Thickness of a diffusion-limited fluorinated layer on a rounded Al₂O₃ corner

In the model below, a fluorinated layer that grows by diffusion is thicker on a convex corner than on the flat faces beside it. To first order in curvature, the thickness is

δ = δ₀ (1 + δ₀K/6),

where δ₀ is the thickness on a flat face after the same exposure and K = κ₁ + κ₂ is the sum of the principal curvatures. Replacing the sum by the mean halves the correction. The sections below follow that mistake from its origin to its effect on a corner.

1. Model and conventions

The solid is a model oxide with the shape of an Al₂O₃ corner. Three perpendicular flat faces meet there. Each edge is rounded to a quarter cylinder of radius R, and the corner itself to one eighth of a sphere of the same radius. Curvatures count as positive where the solid is convex:

- flat face: κ₁ = κ₂ = 0, so K = 0
- rounded edge: κ₁ = 1/R and κ₂ = 0, so K = 1/R
- rounded corner: κ₁ = κ₂ = 1/R, so K = 2/R

The mean curvature is H = K/2. The depth s is measured from the outer surface into the solid, along the normal.

The premises are:

- The fluorinating species has the same fixed concentration c₀ just inside the outer surface everywhere.
- It crosses the layer with a constant diffusivity D.
- The reaction at the inner interface is so fast that the concentration there is zero.
- Diffusion is quasi-steady: the layer stores no diffusing species, so what enters through the outer surface arrives at the interface.
- The fluoride fills the volume of the oxide it replaces, so the outer surface stays in place during the exposure.
- The layer has zero thickness at time t = 0.
- Diffusion along the layer is left out, so each place responds to its own curvatures.

Let b be the number of diffusing particles consumed per unit volume of converted oxide. On a flat face the flux is Dc₀/δ₀, and the interface advances at the flux divided by b:

dδ₀/dt = Dc₀/(bδ₀), hence δ₀² = 2Dc₀t/b.

2. Wrong attempt

This attempt is wrong. Its error lies in one of the lines below.

W1. Below a convex surface, parallel surfaces shrink with depth. The curvature of the surface is H, so a patch of unit area at the outer surface has the area a(s) = 1 − Hs at depth s.

W2. Let q be the particle current per unit outer area. Quasi-steady flow keeps it constant with depth, so the local flux is j(s) = q/a(s).

W3. Fick's law, integrated across the layer, gives c₀ = (q/D) ∫₀^δ ds/a(s). To first order in H the integral is δ + Hδ²/2.

W4. The interface advances at dδ/dt = q/[b a(δ)]. Eliminating q gives

(1 − Hδ)(δ + Hδ²/2) dδ/dt = Dc₀/b,

and to first order

(δ − Hδ²/2) dδ/dt = Dc₀/b.

W5. Integration from zero thickness, with the flat-face law on the right, gives δ² − Hδ³/3 = δ₀².

W6. Solving to first order gives the wrong result

δ = δ₀ (1 + δ₀H/6).

For the rounded corner H = 1/R, and the attempt predicts δ = δ₀ [1 + δ₀/(6R)].

3. Symptom

A full sphere tests the result, because its diffusion problem can be solved without expanding in curvature. By symmetry there is no diffusion along the layer.

At depth s the sphere has the radius R − s, so its area relative to the outer surface is (1 − s/R)². The integral across the layer is

∫₀^δ ds/(1 − s/R)² = δ/(1 − δ/R).

Multiplying by the area factor at the interface, (1 − δ/R)², leaves δ(1 − δ/R). The growth law is therefore

δ(1 − δ/R) dδ/dt = Dc₀/b,

and its integral is

δ² [1 − 2δ/(3R)] = δ₀².

Now insert the wrong thickness from W6. To first order in δ₀/R, the left side becomes

δ₀² [1 + δ₀/(3R) − 2δ₀/(3R)] = δ₀² [1 − δ₀/(3R)].

It should be δ₀². The mismatch is of first order, the same order as the correction that the formula claims to supply. Higher terms in the expansion cannot remove it.

Numbers show the same symptom. Take a flat-face thickness of 2 nm and a rounding radius of 20 nm. The wrong formula gives 2.033 nm on the sphere. Put back into the sphere's growth law, this thickness corresponds to a flat-face thickness of 1.963 nm instead of the 2 nm from which it was calculated.

4. Faulty line

The faulty line is W1. A small patch on a curved surface has two principal directions. At depth s its length along the first is multiplied by 1 − κ₁s, and its length along the second by 1 − κ₂s. The area is multiplied by the product:

a(s) = (1 − κ₁s)(1 − κ₂s) = 1 − (κ₁ + κ₂)s + κ₁κ₂s².

The first-order coefficient is the sum K. To first order, the contributions of the two directions add. The mean H describes the average shrinkage of a length, whereas the diffusion balance needs the shrinkage of an area.

The sphere confirms this at once: (1 − s/R)² begins with 1 − 2s/R, while W1 gives 1 − s/R. On a cylinder the correct factor is 1 − s/R, while W1 gives 1 − s/(2R).

Lines W2 to W6 handle the area factor correctly. They pass on the wrong coefficient that W1 gave them.

5. Mended derivation

Step 1. Keep terms to first order in κ₁δ and κ₂δ. The area factor is a(s) = 1 − Ks.

Step 2. The current per unit outer area, q, is constant with depth. Fick's law across the layer gives

c₀ = (q/D) ∫₀^δ ds/a(s) = (q/D)(δ + Kδ²/2).

Step 3. The interface receives the flux q/a(δ), which exceeds q on a convex solid because the same current meets a smaller area. Its speed is

dδ/dt = q/[b a(δ)].

Step 4. Eliminate q:

a(δ)(δ + Kδ²/2) dδ/dt = Dc₀/b.

The product on the left is (1 − Kδ)(δ + Kδ²/2) = δ − Kδ²/2 to first order. Two effects enter here. The narrowing path raises the diffusion resistance and contributes +Kδ²/2. The smaller interface area speeds the advance and contributes −Kδ². The second is twice the first, so convex curvature accelerates growth.

Step 5. Integrate from zero thickness:

δ²/2 − Kδ³/6 = Dc₀t/b = δ₀²/2,

or

δ² (1 − Kδ/3) = δ₀².

Step 6. Write δ = δ₀(1 + xδ₀K) and keep first-order terms. The condition is 2x − 1/3 = 0, so x = 1/6 and

δ = δ₀ (1 + δ₀K/6).

For the sphere K = 2/R, and the law in step 5 becomes δ²[1 − 2δ/(3R)] = δ₀². This is the growth law found in section 3 without expansion. The symptom has gone: inserting the mended thickness leaves no first-order mismatch.

The sign of K carries the formula over to concave shapes. A concave fillet of radius R along an inner edge has K = −1/R, and its layer is thinner than the flat one by δ₀²/(6R).

6. Size of the error on the corner

The same sizes serve here: δ₀ = 2 nm and R = 20 nm. The expansion parameter δ₀K is then 0.200 at the corner and 0.100 at the edge. The values below apply the local model to each shape. "Full radial law" means the growth law of a complete sphere or cylinder, solved numerically without expansion in curvature.

Rounded corner, K = 2/R:
- wrong formula: 2.033 nm
- mended formula: 2.067 nm
- full radial law: 2.073 nm

Rounded edge, K = 1/R:
- wrong formula: 2.017 nm
- mended formula: 2.033 nm
- full radial law: 2.036 nm

In both places the mended value lies closer to the full radial law than the wrong one does.

How well do the two formulas follow the full radial law at the corner when the rounding radius changes? The plot shows the three thicknesses against R, with δ₀ held at 2 nm. Both formulas fall further below the full law as the corner gets sharper, but the mended one stays closer to it over the whole range shown.

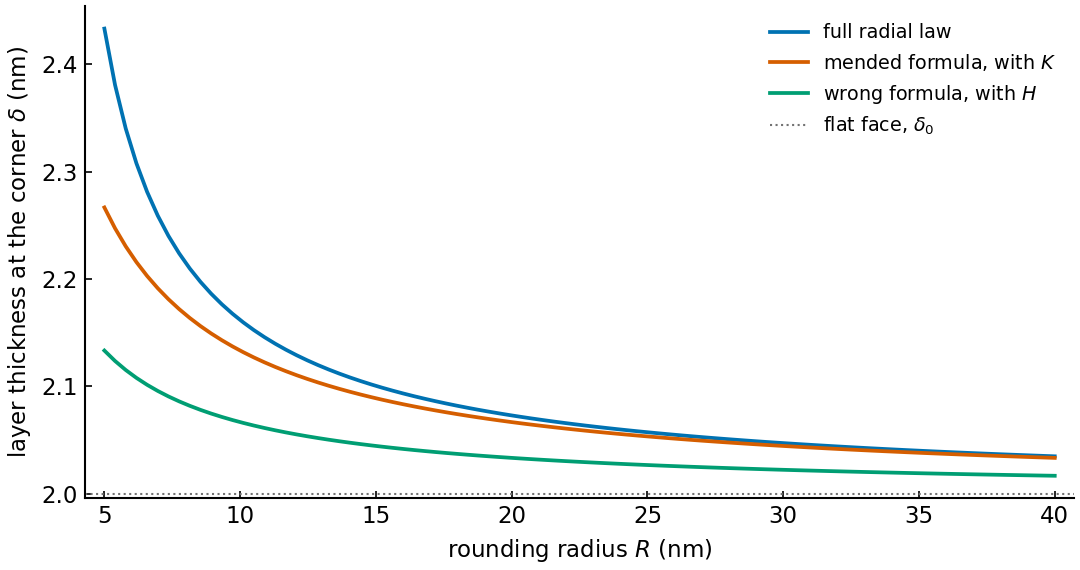

At the corner the mended formula predicts an excess over the flat face of 0.0667 nm. The wrong formula predicts 0.0333 nm. The slip thus loses 0.0333 nm, which is half of the first-order excess and 1.61 % of the mended thickness. It also halves the difference between the two shapes.

The error passes into the etched shape. Suppose the removal step takes away the whole fluorinated layer and no oxide. The flat faces then recede by δ₀, and the middle of the rounded corner recedes by δ. The corner is cut deeper than a uniform offset would cut it, by δ₀²K/6 per cycle at the radius of that cycle. The wrong formula reports half of this distortion.

It also passes into the exposure time. By step 5, the time needed to reach a chosen depth d on a curved surface, divided by the time needed on a flat face, is 1 − Kd/3. For d = 2 nm at the corner, this ratio is 0.9333. With H in place of K it would be 0.9667. An exposure planned from the wrong ratio lasts 3.57 % too long for that depth at the corner.

7. Check for your own calculation

Before using a curvature correction, expand the area factor that it uses for a sphere. If the coefficient of −s is 2/R, the factor is correct to first order there. If it is 1/R, the first-order correction to the layer thickness on the sphere will be half as large as it should be.